# Padé and Euler resummation of the rotational series

## Premises and conventions

Let the rotational energies of one vibrational state depend on a single variable $x\ge 0$. For a linear rotor $x=J(J+1)$. For the $K$ ladder of a symmetric top at fixed total rotational quantum number, $x=K^2$. Energies are term values (energy divided by $hc$) in cm$^{-1}$, measured from the level $x=0$.

Near $x=0$ the energy is assumed analytic, with the expansion

$$E(x)=\sum_{m\ge1}c_m x^m = Bx-Dx^2+Hx^3+Lx^4+\dots$$

so that $c_1=B$, $c_2=-D$, $c_3=H$ and $c_4=L$. The constants $D$ and $H$ are taken as positive. Here $B$ names the coefficient of $x$, whichever of the two meanings $x$ has.

A power series converges inside a circle that reaches to the nearest singularity of the function in the complex $x$ plane, and diverges outside it. A singularity at negative $x$ therefore limits the series at positive $x$, even if $E$ is smooth at every physical level. The two resummations below use the same constants $c_m$ but arrange them differently.

## The Padé approximant

Replace the distortion part of the series by a fraction with one free constant $q$:

$$P(x)=Bx-\frac{Dx^2}{1+qx}.$$

Dividing by $x$ gives

$$\frac{P(x)}{x}=\frac{B+(Bq-D)x}{1+qx},$$

a ratio of two linear polynomials. Thus $P/x$ is a [1/1] Padé approximant of $E/x$ once $q$ is chosen to reproduce the series through $H$.

For $|qx|<1$ the geometric series gives

$$P(x)=Bx-Dx^2+Dq\,x^3-Dq^2x^4+\dots$$

The first two terms agree with $E$ for any $q$. The cubic terms agree if $Dq=H$, hence

$$q=\frac HD,\qquad P(x)=Bx-\frac{Dx^2}{1+Hx/D}.$$

The quartic coefficient of $P$ is now fixed:

$$L_P=-Dq^2=-\frac{H^2}{D}.$$

This is the predicted next constant. Subtracting the two series shows what the prediction leaves over:

$$E(x)-P(x)=\left(L+\frac{H^2}{D}\right)x^4+O(x^5).$$

The prediction is correct when $L=-H^2/D$, which means that the ratio $c_4/c_3$ equals the ratio $c_3/c_2$.

The approximant has a pole at $x=-D/H$. Since $D$ and $H$ are positive, the pole lies at negative $x$, and $P$ is finite at every $x\ge0$. Its own power series still diverges for $x>D/H$. The closed fraction carries the sum past that point.

## The Euler map and its coefficients

Choose a constant $a>0$ and define

$$z=\frac{x}{1+ax}.$$

Then $1-az=1/(1+ax)$, and the inverse map is

$$x=\frac{z}{1-az}.$$

To rewrite $E$ as a series in $z$, the powers of $x$ are needed. Start from $1/(1-y)=\sum_{j\ge0}y^j$ for $|y|<1$. Differentiate $m-1$ times, divide by $(m-1)!$ and set $j=n-1$:

$$\frac1{(1-y)^m}=\sum_{n\ge m}\binom{n-1}{m-1}y^{n-m}.$$

With $y=az$ this gives

$$x^m=\frac{z^m}{(1-az)^m}=\sum_{n\ge m}\binom{n-1}{m-1}a^{n-m}z^n.$$

The power $x^m$ starts at $z^m$, so terms with $m>n$ contribute nothing to the coefficient of $z^n$. Collecting the finite number of remaining terms yields

$$E=\sum_{n\ge1}X_nz^n,\qquad X_n=\sum_{m=1}^{n}\binom{n-1}{m-1}a^{n-m}c_m.$$

The first three coefficients are

$$X_1=B,\qquad X_2=aB-D,\qquad X_3=a^2B-2aD+H.$$

The coefficient $X_n$ needs $c_1$ to $c_n$ and no higher constant. Because $z^n$ starts at $x^n$, the sum cut after $z^M$ reproduces the original series through $x^M$.

## Where the Euler series converges

Add a premise about the singularities. Let $E$ be analytic in the whole complex $x$ plane except on the part of the real axis with $x\le-1/\alpha$, where $\alpha>0$. Let the end point $x=-1/\alpha$ be a true singularity, through which $E$ cannot be continued analytically. The original series then has radius of convergence $1/\alpha$.

The map moves the end point to

$$z_s=\frac{-1/\alpha}{1-a/\alpha}=-\frac1{\alpha-a}\qquad(a\ne\alpha).$$

For $a=\alpha$ it moves to infinity.

**Sufficient condition.** Consider the disc $|z|<1/a$. By the definition of $z$, this is the region $|ax|<|1+ax|$. Squaring both sides and subtracting gives

$$|1+ax|^2-|ax|^2=1+2a\,\mathrm{Re}\,x>0.$$

The disc is therefore the image of the half-plane $\mathrm{Re}\,x>-1/(2a)$. The singular part of the axis lies outside this half-plane if

$$-\frac1\alpha\le-\frac1{2a},\qquad\text{that is,}\qquad a\ge\frac\alpha2.$$

Under this condition $E$, as a function of $z$, is analytic throughout the disc, and by Taylor's theorem its series converges there. Every $x\ge0$ gives $0\le z<1/a$, inside the disc. The Euler series thus converges for all $x\ge0$.

**Necessary condition.** Suppose $0<a<\alpha/2$. Then $\alpha-a>a$, so $|z_s|=1/(\alpha-a)<1/a$, and a true singularity lies inside the disc. The radius of convergence cannot exceed $|z_s|$, so the series diverges for $z>1/(\alpha-a)$. The inverse map turns the bound on $z$ into a bound on $x$: the series diverges for

$$x>\frac{1/(\alpha-a)}{1-a/(\alpha-a)}=\frac1{\alpha-2a}.$$

Convergence for all $x\ge0$ therefore holds if and only if $a\ge\alpha/2$, under the stated premise on the singularities.

## A model for the $K$ ladder of CH$_2$

Take a model of the CH$_2$ ground state that keeps the bending motion and the rotation about the molecular axis. Stretching, rotation about the other axes and electron spin are left out.

Let $\rho$ be a dimensionless bending amplitude and $\varphi$ the angle of rotation about the axis. The kinetic energy is that of an isotropic oscillator in two dimensions, with $\tilde\omega$ its wavenumber. For a wavefunction $\psi(\rho)e^{iK\varphi}$ with integer $K$, the model equation is

$$\frac{\tilde\omega}{2}\left[-\frac{d^2}{d\rho^2}-\frac1\rho\frac{d}{d\rho}+\frac{K^2+g}{\rho^2}+\rho^2\right]\psi=E_{\rm tot}\psi.$$

The term in $g$ keeps the model molecule away from the linear shape $\rho=0$. Let $g>1$ and set $s=\sqrt{g+K^2}$. Try $\psi=\rho^se^{-\rho^2/2}$. Differentiation gives

$$\psi''+\frac{\psi'}{\rho}=\left(\frac{s^2}{\rho^2}-2s-2+\rho^2\right)\psi.$$

Inserted in the equation, the terms in $s^2/\rho^2$ and $\rho^2$ cancel, leaving $E_{\rm tot}=\tilde\omega(s+1)$. The function is normalisable and has no node at $\rho>0$, so by the Sturm oscillation theorem it is the lowest state for its $K$.

Measured from $K=0$, with $x=K^2$, the ladder is

$$E(x)=\tilde\omega\left(\sqrt{g+x}-\sqrt g\right).$$

The square root is analytic except on $x\le-g$ and has a branch point at $x=-g$. The convergence premise holds with $\alpha=1/g$. The binomial series gives

$$B=\frac{\tilde\omega}{2g^{1/2}},\quad D=\frac{\tilde\omega}{8g^{3/2}},\quad H=\frac{\tilde\omega}{16g^{5/2}},\quad L=-\frac{5\tilde\omega}{128g^{7/2}}.$$

The Padé prediction is $-H^2/D=-\tilde\omega/(32g^{7/2})$, which is $4/5$ of the model's $L$. The Padé pole lies at $x=-D/H=-2g$, twice as far from the origin as the branch point.

Choose $a=H/D=1/(2g)$. This equals $\alpha/2$, the smallest value that gives convergence for all $x\ge0$. With $w=az=x/(2g+x)$, the energy becomes

$$E=\tilde\omega\sqrt g\left[\sqrt{\frac{1+w}{1-w}}-1\right]=\tilde\omega\sqrt g\left(w+\frac{w^2}{2}+\frac{w^3}{2}+\dots\right).$$

Every physical level has $0\le w<1$, inside the circle of convergence.

## Numerical illustration

Take the assumed model parameters $\tilde\omega=$ 450 cm$^{-1}$ and $g=$ 10. The results belong to this model and are not measured constants of CH$_2$. The formulas above give

- $B=$ 71.2 cm$^{-1}$
- $D=$ 1.78 cm$^{-1}$
- $H=$ 0.0889 cm$^{-1}$
- $L=$ −0.00556 cm$^{-1}$, against the Padé prediction $L_P=$ −0.00445 cm$^{-1}$

Consider the level $K=$ 4, for which $x=$ 16. This exceeds the radius of convergence $g$ of the original series. The Euler variable is $w=$ 0.444.

The closed form gives $E=$ 871.53 cm$^{-1}$. The Padé approximant, built from $B$, $D$ and $H$, gives 885.44 cm$^{-1}$. The two series, cut at equal orders, give:

| Highest power kept | Series in $x$ (cm$^{-1}$) | Euler series in $z$ (cm$^{-1}$) |
|---|---|---|
| 3 | 1047.35 | 835.47 |
| 6 | 601.45 | 868.97 |
| 9 | 1483.68 | 871.35 |

Down the table, the error of the series in $x$ grows and that of the Euler series shrinks. With the three constants $B$, $D$ and $H$, the Padé approximant has the smallest error at this level, the Euler sum the next and the plain cubic the largest. The Padé error is 13.9 cm$^{-1}$, while the plain cubic misses by 176 cm$^{-1}$.

The energy above the level $x=0$ is plotted against $x=K^2$ for the closed form and the three approximations built from $B$, $D$ and $H$, with $\tilde\omega=$ 450 cm$^{-1}$ and $g=$ 10 held fixed. All four curves start out together. Beyond the radius of convergence $x=g$ the plain cubic climbs steeply away from the closed form, while the Padé approximant stays slightly above it and the Euler sum somewhat below.

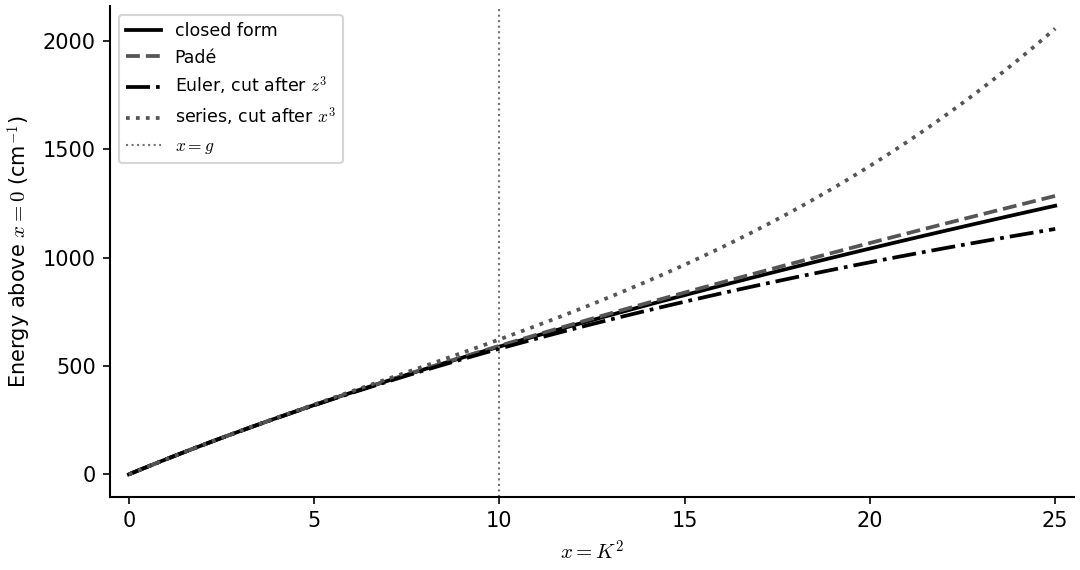

